# Why does the bold series give the wrong self-energy for a binary alloy?

> I am treating an equiatomic alloy of Cu–Ni type in the coherent potential approximation (CPA). Each site has a level at $+U/2$ or $-U/2$, with equal probability. For an isolated atom I can write the averaged Green's function $G$ and the self-energy $\Sigma$ in closed form. When I eliminate the bare propagator to get $\Sigma[G]$, I find two solutions. Which one is physical, at which Matsubara frequencies, and to which one does the bold perturbation series converge? Does the answer survive when the atoms are coupled into a split-band alloy?

## Answer

The physical solution changes branch at a frequency $\nu_*$. The bold series converges on both sides of $\nu_*$, but below it the sum is the unphysical self-energy. For the atom $\nu_*=U/2$. In the split-band alloy treated here, hopping lowers it to $U/2-D^2/(4U)$, where $D$ is the half-width of the bare band.

### 1. Premises and conventions

- There is one orbital per site, and the electrons do not interact. $U>0$ is the splitting between the two kinds of site, not a Coulomb energy.
- The levels $\epsilon=\pm U/2$ are frozen, independent from site to site, and equally probable.
- Hopping is the same for all pairs of species. Its local density of states is semi-elliptic, $\rho(\epsilon)=\frac{2}{\pi D^2}\sqrt{D^2-\epsilon^2}$ for $|\epsilon|\le D$.
- I take $0\le D<U$. The case $D=0$ is the isolated atom.
- The chemical potential is zero, midway between the levels. With $\hbar=1$, the Matsubara frequencies are $\nu_n=(2n+1)\pi k_BT$. I treat $\nu>0$; negative frequencies follow by complex conjugation.
- Square roots of non-negative numbers are non-negative.

Frozen levels exchange no energy with the electrons, so each frequency can be treated separately. $\Sigma[G]$ is then an ordinary function of one complex number. By "Luttinger–Ward self-energy" I mean this function, with the bare propagator eliminated.

### 2. The self-energy in terms of the bare propagator

In the CPA, every site of the medium carries the same $\Sigma(i\nu)$. Let $G$ be the local Green's function of this medium. Replacing $\Sigma$ by a real level $\epsilon$ on one site adds the local potential $V=\epsilon-\Sigma$. Summing repeated scattering from that site gives

$$G_\epsilon=\frac{G}{1-VG}=\frac{1}{G_0^{-1}-\epsilon},\qquad G_0^{-1}\equiv G^{-1}+\Sigma .$$

Here $G_0$ is the propagator of the site with its own self-energy removed but its surroundings retained. The CPA condition is that the average of $G_\epsilon$ equals $G$:

$$G=\frac12\left[\frac1{G_0^{-1}-U/2}+\frac1{G_0^{-1}+U/2}\right]=\frac{G_0^{-1}}{G_0^{-2}-U^2/4}.$$

Hence

$$\Sigma=G_0^{-1}-G^{-1}=G_0^{-1}-\frac{G_0^{-2}-U^2/4}{G_0^{-1}}=\frac{U^2}{4}G_0 .\tag{1}$$

For the atom, $G_0^{-1}=i\nu$ and the average is the complete solution. For the lattice, $G_0$ must be found self-consistently.

### 3. Eliminating $G_0$ gives two values

Insert $G_0=1/(G^{-1}+\Sigma)$ into (1):

$$\Sigma^2+\frac{\Sigma}{G}-\frac{U^2}{4}=0
\quad\Longrightarrow\quad
\Sigma_\pm[G]=\frac{-1\pm\sqrt{1+U^2G^2}}{2G}.\tag{2}$$

The origin of the two values becomes visible on the imaginary axis. The levels and the bare band are symmetric about zero, so I take the causal solution with $G(-z)=-G(z)$. Together with $G(z^*)=G(z)^*$, this makes $G(i\nu)$ imaginary. The same holds for $\Sigma$ and $G_0$. Causality fixes the sign, so write

$$G_0^{-1}=ia,\quad a>0,\qquad G=-i\gamma,\qquad \gamma=\frac{a}{a^2+U^2/4}=\frac{1}{a+U^2/(4a)} .\tag{3}$$

The last form is unchanged by $a\to U^2/(4a)$. Two different bare propagators therefore give the same $G$, and knowledge of $G$ alone cannot distinguish them.

### 4. Which branch is physical

From (1) and (3), the physical self-energy is $\Sigma=-iU^2/(4a)$. Therefore

$$1+2G\Sigma=1-\frac{U^2/2}{a^2+U^2/4}=\frac{a^2-U^2/4}{a^2+U^2/4}.\tag{4}$$

Equation (2) says that $1+2G\Sigma_\pm=\pm\sqrt{1+U^2G^2}$. The sign of (4) thus identifies the branch:

- for $a>U/2$, the physical solution is $\Sigma_+$;
- for $a<U/2$, the physical solution is $\Sigma_-$;
- at $a=U/2$, the two coincide.

To obtain the slope, differentiate $\Sigma$ and $G$ along the physical curve with $a$ as parameter:

$$\frac{d\Sigma}{da}=\frac{iU^2}{4a^2},\qquad
\frac{dG}{da}=\frac{i(a^2-U^2/4)}{(a^2+U^2/4)^2},$$

$$\frac{d\Sigma}{dG}=\frac{U^2\,(a^2+U^2/4)^2}{4a^2\,(a^2-U^2/4)} .\tag{5}$$

This diverges at $a=U/2$ and has opposite signs on the two sides. The cause is that $\gamma(a)$ has its maximum there, so $G$ is stationary while $\Sigma$ still changes.

### 5. What the bold series sums to

The bold series expresses $\Sigma$ in powers of $U$ at fixed full $G$. Its first term is $U^2G/4$, and the quadratic equation in (2) then determines every later term. This selects $\Sigma_+$, because $\Sigma_-$ tends to $-1/G$ as $U\to0$. Expanding the square root by the binomial series gives

$$G\,\Sigma_{\rm bold}=-\sum_{k=1}^{\infty}C_{k-1}\left(\frac{U^2\gamma^2}{4}\right)^k,
\qquad C_m=\frac{1}{m+1}\binom{2m}{m}.\tag{6}$$

For $U\gamma<1$, the series converges and the sum over $k$ is $\frac12\left(1-\sqrt{1-U^2\gamma^2}\right)$. At $U\gamma=1$ it also converges: its terms are positive, and its partial sums are limits of partial sums bounded by $1/2$.

The physical $G$ lies within this range at every frequency. By the inequality of arithmetic and geometric means, $a+U^2/(4a)\ge U$, so (3) gives $U\gamma\le1$, with equality at $a=U/2$.

Now use $\sqrt{1-U^2\gamma^2}=|a^2-U^2/4|/(a^2+U^2/4)$ to evaluate the sum:

$$\Sigma_{\rm bold}=-i\,\frac{a^2+U^2/4-|a^2-U^2/4|}{2a}
=-i\,\min\!\left(a,\frac{U^2}{4a}\right).\tag{7}$$

The physical value is $-iU^2/(4a)$. The two agree for $a\ge U/2$. For $a<U/2$ the series converges to $-ia=-G_0^{-1}$, which is the unphysical root. Convergence therefore does not certify the answer.

### 6. From $a$ to frequency in the alloy

The Hilbert transform of the semi-elliptic density satisfies

$$\zeta=G^{-1}+\frac{D^2}{4}G,\qquad \zeta=i\nu-\Sigma .$$

For imaginary $\zeta=iw$ with $w>0$, this quadratic has one root with $\gamma>0$ and one with $\gamma<0$. The positive one is the Hilbert transform. Since $G_0^{-1}=G^{-1}+\Sigma$, it follows that $G_0^{-1}=i\nu-D^2G/4$, or

$$\nu=a-\frac{D^2}{4}\gamma=a\left[1-\frac{D^2}{4a^2+U^2}\right].\tag{8}$$

For $D<U$ the bracket is positive and does not decrease with $a$. The right-hand side therefore rises strictly from zero to infinity, and each $\nu>0$ has one solution $a>0$. The condition $a<U/2$ is equivalent to $\nu<\nu_*$, where setting $a=U/2$ in (8) gives

$$\boxed{\nu_*=\frac U2-\frac{D^2}{4U}}\tag{9}$$

The condition $D<U$ also puts the alloy in the split-band regime. Continue (8) to real energy $\omega$ with $G_0^{-1}=x$:

$$\omega=x\left[1-\frac{D^2}{U^2-4x^2}\right].$$

At $x=0$ its slope is $1-D^2/U^2>0$. It can therefore be inverted near zero with real $x$, which makes $G$ real there. The density of states vanishes in an interval around zero, and by symmetry half the spectral weight lies on each side.

On cooling, the lowest Matsubara frequency $\nu_0=\pi k_BT$ reaches $\nu_*$ first, at

$$T_*=\frac{1}{\pi k_B}\left(\frac U2-\frac{D^2}{4U}\right)
\;\xrightarrow{\;D\to0\;}\;\frac{U}{2\pi k_B}.\tag{10}$$

Above $T_*$, the bold series is right at all Matsubara frequencies. Below $T_*$, it is wrong at those with $|\nu_n|<\nu_*$ and right at the others.

### 7. Numerical illustration: a split-band model alloy

Take an equiatomic model alloy of Cu–Ni type with assumed level splitting $U=$ 3 eV and assumed half-width $D=$ 2 eV. These are model parameters, so the results belong to the model and are not measured properties of Cu–Ni.

Since $D<U$, the bands are split. Equations (9) and (10) give $\nu_*=$ 1.17 eV and $T_*=$ 4310 K. With the same $U$ but no hopping, the atomic temperature would be 5540 K.

At $T=$ 300 K, the lowest Matsubara frequency is 0.0812 eV, and 7 positive frequencies lie below $\nu_*$. Solving (8) for $a$ and using (1) and (7) gives the magnitudes of the self-energy:

| $n$ | $\nu_n$ (eV) | physical (eV) | bold series (eV) |
|---|---|---|---|
| 0 | 0.0812 | 15.5 | 0.145 |
| 6 | 1.06 | 1.62 | 1.39 |
| 7 | 1.22 | 1.45 | 1.45 |

The series is wrong at $n=6$ and right at $n=7$, because $\nu_*$ lies between these frequencies. At $n=0$ it converges to a self-energy that is too small by a factor of 107.

The frequency $\nu$, treated as continuous, is the horizontal axis of the plot, which shows the magnitudes of the physical self-energy and of the bold-series sum on a logarithmic scale for fixed $U=$ 3 eV and $D=$ 2 eV. Above $\nu_*$ the two curves coincide. Below it they separate: towards low frequency the physical self-energy grows, while the sum of the series shrinks.

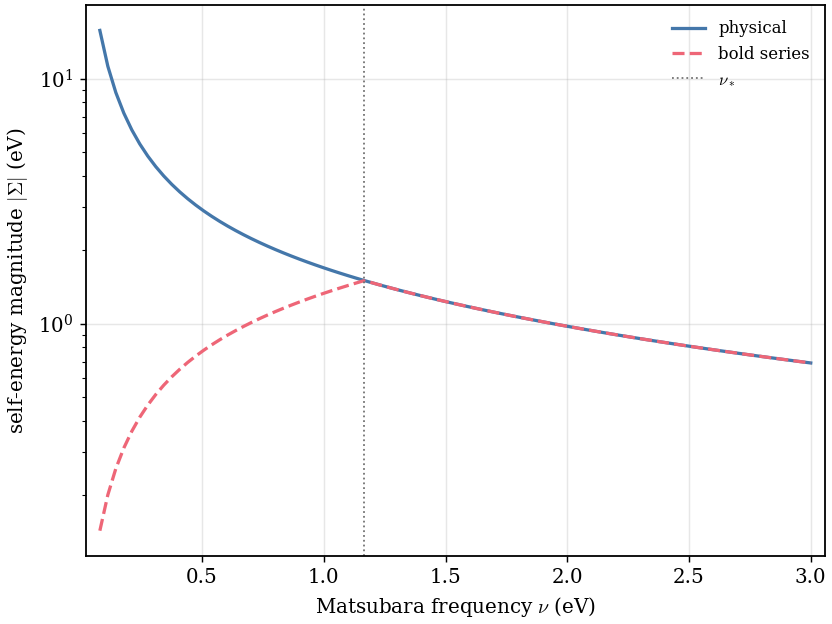

